# Choosing a hyperfine field for a 1.5 mK thermometer

Cobalt-60 nuclei in a hexagonal cobalt crystal line up along the *c* axis when cold, and their gamma rays then avoid that axis. Counting the rays around the axis gives the temperature. The curves are calculated from thermal populations of the nuclear sublevels, with a hyperfine field of roughly 22 T. How would they change in a host with half that field, still along the detector axis?

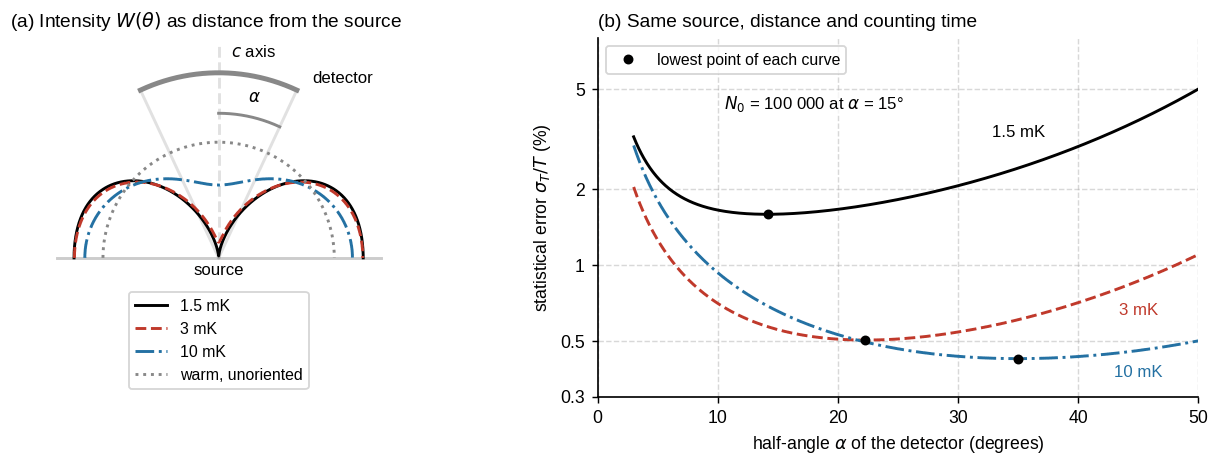

**Prediction: the 1.5 mK curves in both panels will move exactly onto the present red dashed ones.**

The field enters only through the ratio of the sublevel spacing $\Delta$ to the thermal energy $k_BT$. Halving the field at 1.5 mK therefore does the same as doubling the temperature to 3 mK.

Panel (a) shows why this helps. The black pattern pinches almost to nothing on the axis, because nearly all nuclei sit in the lowest sublevel, which sends no gamma rays that way. With $\Delta/k_B = 6.12$ mK, the next sublevel has a relative population of $e^{-6.12/1.5} \approx 0.02$. Half the spacing raises this to 0.13, so more of the rays that carry the temperature signal reach the detector.

The gain can be read in panel (b). Compare the heights of the black and red curves' lowest points and square their ratio: that is the factor by which counting time shrinks for equal precision, about ten. To collect the full gain, the detector must also be opened to the half-angle under the red curve's dot.

At 10 mK the change should hurt. The blue pattern is already the roundest of the three cold ones, and a weaker field would push it further towards the dotted circle, where little temperature signal remains.

So choose the weaker field for work near 1.5 mK, and keep the stronger one for work near 10 mK. The exact overlap assumes no background counts and negligible electric quadrupole splitting; background would matter most where the axis is darkest.